# Virial and Hellmann–Feynman relations for a Dirac electron in a Coulomb field

## 1. Premises and conventions

One electron of mass $m$ moves in the field of a fixed point nucleus of charge number $Z$. Its Hamiltonian is

$$H = c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V,\qquad V=-\frac{Z\alpha\hbar c}{r}.$$

Bold $\boldsymbol\alpha$ denotes the Dirac matrices, plain $\alpha$ the fine-structure constant, and $\beta=\mathrm{diag}(1,1,-1,-1)$. Write $\zeta=Z\alpha$. The energy $E$ includes the rest energy $mc^2$.

Let $\psi$ be a normalised bound state, $H\psi=E\psi$, with principal quantum number $n$ and Dirac angular quantum number $\kappa$. Define

$$\gamma=\sqrt{\kappa^2-\zeta^2},\qquad n_r=n-|\kappa| .$$

Three premises are used:

1. $\zeta<|\kappa|$, so that $\gamma>0$.
2. The components of $\psi$ are the regular Coulomb solutions: $r^{\gamma-1}$ times a polynomial in $r$, a decaying exponential and an angular function.
3. The bound levels obey the Sommerfeld formula, quoted in section 5.

**Moving $H$ across a scalar product.** Let $\psi$ and $\varphi$ behave as $r^{\gamma-1}$ and $r^{\gamma'-1}$ at the origin, with $\gamma,\gamma'>0$, and decay exponentially. The terms $V$ and $\beta mc^2$ are Hermitian at each point. Integrating the momentum term by parts leaves a surface term proportional to $r^2\psi^\dagger\alpha_r\varphi$, where $\alpha_r=\boldsymbol\alpha\cdot\mathbf r/r$. It vanishes at infinity, and near the origin it scales as $r^{\gamma+\gamma'}\to0$. Hence

$$\langle\psi|H\varphi\rangle=\langle H\psi|\varphi\rangle. \tag{1}$$

## 2. Scaling the state

Stretch or compress the state by a factor $\lambda>0$:

$$\psi_\lambda(\mathbf r)=\lambda^{3/2}\psi(\lambda\mathbf r).$$

The prefactor keeps the norm equal to 1.

> **Predict.** Which terms of $H$ acquire a factor $\lambda$ when they act on $\psi_\lambda$?

The gradient gives one factor $\lambda$ by the chain rule. The potential gives one as well, because $1/r=\lambda/(\lambda r)$. The mass term gives none. Since $(c\boldsymbol\alpha\cdot\mathbf p+V)\psi=(E-\beta mc^2)\psi$, it follows that

$$(c\boldsymbol\alpha\cdot\mathbf p+V)\psi_\lambda=\lambda(E-\beta mc^2)\psi_\lambda .$$

Adding the mass term gives

$$H\psi_\lambda=\lambda E\psi_\lambda+(1-\lambda)\beta mc^2\psi_\lambda. \tag{2}$$

Now take the scalar product with $\psi$. By (1), the left side is $E\langle\psi|\psi_\lambda\rangle$. Therefore

$$(1-\lambda)E\langle\psi|\psi_\lambda\rangle=(1-\lambda)mc^2\langle\psi|\beta\psi_\lambda\rangle .$$

> **Predict.** What remains after division by $1-\lambda$ and the limit $\lambda\to1$?

For $\lambda\neq1$ the division is allowed. As $\lambda\to1$, $\psi_\lambda\to\psi$ in norm, so

$$\boxed{E=mc^2\langle\beta\rangle} \tag{3}$$

The expectation value of $V$ is finite, because its radial integrand behaves as $r^{2\gamma-1}$ at the origin. Taking the expectation value of $H$ and subtracting (3) then gives the virial relation

$$\boxed{\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle=-\langle V\rangle} \tag{4}$$

## 3. Reading off the small component

Let $N_L$ and $N_S$ be the integrated densities of the upper and lower two components.

> **Predict.** Two linear equations fix $N_L$ and $N_S$. What are they?

Normalisation gives $N_L+N_S=1$, and the definition of $\beta$ gives $N_L-N_S=\langle\beta\rangle$. With (3),

$$\boxed{N_S=\frac12\left(1-\frac{E}{mc^2}\right)} \tag{5}$$

The binding energy $B=mc^2-E$ is thus $B=2mc^2N_S$.

## 4. Changing the nuclear charge

Treat $Z$ as a continuous parameter. Let $\psi'$ be the state at charge $Z'$ with the same quantum numbers, its phase chosen so that $\psi'\to\psi$ as $Z'\to Z$. Primes mark quantities at $Z'$. The Hamiltonians differ by

$$H'-H=-(Z'-Z)\frac{\alpha\hbar c}{r}.$$

Sandwich this difference between $\psi$ and $\psi'$. By (1), $H$ may act to the left, so

$$(E'-E)\langle\psi|\psi'\rangle=-(Z'-Z)\,\alpha\hbar c\,\langle\psi|r^{-1}\psi'\rangle .$$

Divide by $Z'-Z$ and let $Z'\to Z$. The exponents, decay constants and polynomial coefficients of the radial functions vary continuously with $Z$. The integrands near $Z$ therefore share an integrable bound, and the limit may be taken inside the integrals:

$$\boxed{\frac{dE}{dZ}=-\alpha\hbar c\left\langle\frac1r\right\rangle} \tag{6}$$

In Hartree atomic units $\alpha\hbar c=1$, and (6) reads $\langle1/r\rangle=-dE/dZ$.

## 5. The closed form

The Sommerfeld formula is

$$E=mc^2\frac{s}{N},\qquad s=n_r+\gamma,\qquad N=\sqrt{s^2+\zeta^2}. \tag{7}$$

> **Predict.** Both $s$ and the explicit $\zeta$ depend on $Z$. What is $ds/d\zeta$?

From the definition of $\gamma$, $ds/d\zeta=d\gamma/d\zeta=-\zeta/\gamma$. Also $N\,dN/d\zeta=s\,ds/d\zeta+\zeta$. The quotient rule gives

$$\frac{1}{mc^2}\frac{dE}{d\zeta}
=\frac{N^2\,ds/d\zeta-s(s\,ds/d\zeta+\zeta)}{N^3}
=\frac{\zeta^2\,ds/d\zeta-s\zeta}{N^3}
=-\frac{\zeta}{N^3}\left(s+\frac{\zeta^2}{\gamma}\right).$$

Because $\gamma^2+\zeta^2=\kappa^2$, the bracket equals $(\kappa^2+n_r\gamma)/\gamma$. Since $dE/dZ=\alpha\,dE/d\zeta$, relation (6) becomes

$$\boxed{\left\langle\frac1r\right\rangle=\frac{mc}{\hbar}\,\frac{\zeta(\kappa^2+n_r\gamma)}{\gamma N^3}} \tag{8}$$

**Small $\zeta$.** Here $\gamma=|\kappa|+O(\zeta^2)$, hence $s=n+O(\zeta^2)$. Expanding (7) as $(1+\zeta^2/s^2)^{-1/2}$ gives

$$\frac{E}{mc^2}=1-\frac{\zeta^2}{2n^2}+O(\zeta^4),\qquad
N_S=\frac{(Z\alpha)^2}{4n^2}+O(\zeta^4). \tag{9}$$

In (8), $N\to n$ and $(\kappa^2+n_r\gamma)/\gamma\to n$. With the Bohr radius $a_0=\hbar/(mc\alpha)$, the leading term is $\langle1/r\rangle=Z/(a_0n^2)$.

## 6. A direct check for 1s

For 1s, $n=1$, $\kappa=-1$ and $n_r=0$, so $N=1$ and $E=mc^2\gamma$. The relations predict

$$\langle\beta\rangle=\gamma,\qquad N_S=\frac{1-\gamma}{2},\qquad \left\langle\frac1r\right\rangle=\frac{mc}{\hbar}\frac{\zeta}{\gamma}.$$

To check them, write the upper and lower radial functions as $G/r$ and $iF/r$, with spin-angular functions $\chi_\kappa$ and $\chi_{-\kappa}$ obeying $(\boldsymbol\sigma\cdot\mathbf r/r)\chi_\kappa=-\chi_{-\kappa}$. In the variable $x=mcr/\hbar$, the Dirac equation for this state is

$$G'-\frac Gx=\left(\gamma+1+\frac\zeta x\right)F,\qquad
F'+\frac Fx=\left(1-\gamma-\frac\zeta x\right)G,$$

where primes now denote $d/dx$.

> **Predict.** If $F=qG$ with constant $q$ and $G=x^\gamma e^{-\zeta x}$, which $q$ satisfies both equations?

The $1/x$ terms of the first equation give $q=-(1-\gamma)/\zeta$. Its constant terms require $-\zeta=q(\gamma+1)$, which holds because $1-\gamma^2=\zeta^2$. The second equation requires $q(\gamma+1)=-\zeta$ and $-q\zeta=1-\gamma$, which hold too.

Since $q^2=(1-\gamma)/(1+\gamma)$, the lower components carry the fraction $q^2/(1+q^2)=(1-\gamma)/2$, as predicted. The radial density is proportional to $x^{2\gamma}e^{-2\zeta x}$, so

$$\left\langle\frac1x\right\rangle=2\zeta\,\frac{\Gamma(2\gamma)}{\Gamma(2\gamma+1)}=\frac{\zeta}{\gamma},$$

in agreement with (8). The kinetic matrix element follows from the same functions:

$$\frac{\langle c\boldsymbol\alpha\cdot\mathbf p\rangle}{mc^2}
=\frac{\int_0^\infty[F(G'-G/x)-G(F'+F/x)]\,dx}{\int_0^\infty(G^2+F^2)\,dx}
=-\frac{2q}{1+q^2}\left\langle\frac1x\right\rangle
=\frac{\zeta^2}{\gamma}.$$

In the dimensionless variable $x=mcr/\hbar$ the potential is $V/mc^2=-\zeta/x$, so

$$-\frac{\langle V\rangle}{mc^2}=\zeta\left\langle\frac1x\right\rangle=\frac{\zeta^2}{\gamma}$$

as well, confirming (4).

## 7. Numerical illustration: 1s of hydrogen-like Pb$^{81+}$

Take the point-nucleus model with $Z=$ 82. Then $\zeta=$ 0.598 and $\gamma=$ 0.801.

> **Predict.** Will the leading estimate $\zeta^2/4$ lie above or below $N_S$?

It lies below: $(1-\zeta^2/2)^2=\gamma^2+\zeta^4/4>\gamma^2$, hence $1-\gamma>\zeta^2/2$. The values are:

| Quantity | Formula | Value |
|---|---|---|
| Rest energy | $mc^2$ | 511 keV |
| Total energy $E$ | $mc^2\gamma$ | 409 keV |
| Binding energy $B$ | $mc^2(1-\gamma)$ | 102 keV |
| $\langle V\rangle$ | $-mc^2\zeta^2/\gamma$ | −228 keV |
| $\langle c\boldsymbol\alpha\cdot\mathbf p\rangle$ | $-\langle V\rangle$ | 228 keV |
| $\langle1/r\rangle$ | $mc\zeta/(\hbar\gamma)$ | 193 Å$^{-1}$ |
| Small-component norm $N_S$ | $(1-\gamma)/2$ | 0.0994 |
| Leading estimate | $\zeta^2/4$ | 0.0895 |

The small components carry 9.94 percent of the electron density in this model. The leading estimate falls short of that norm by 9.94 percent. The factor $1/\gamma$ raises $\langle1/r\rangle$ to 1.25 times its leading value $Z/a_0$.

The leading estimate $\zeta^2/4$ is close to the exact $N_S$ for light nuclei and falls further and further below it as $Z$ grows. Both are plotted against $Z$ for the 1s state in the point-nucleus model, and the vertical line marks lead, $Z=$ 82.

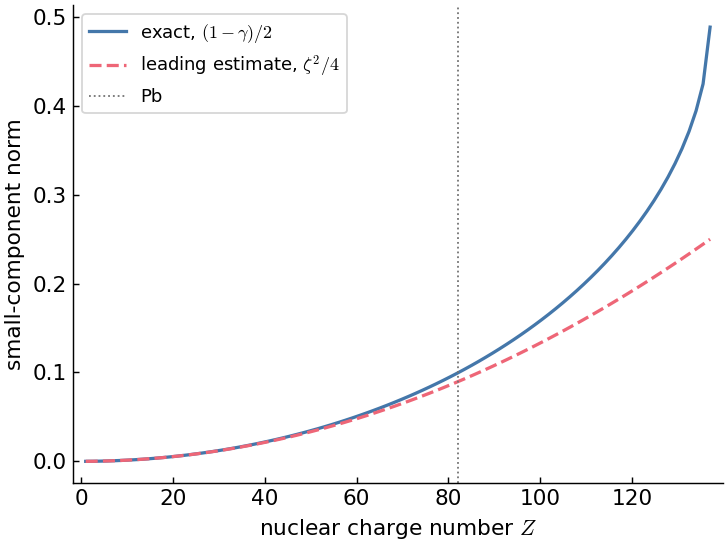

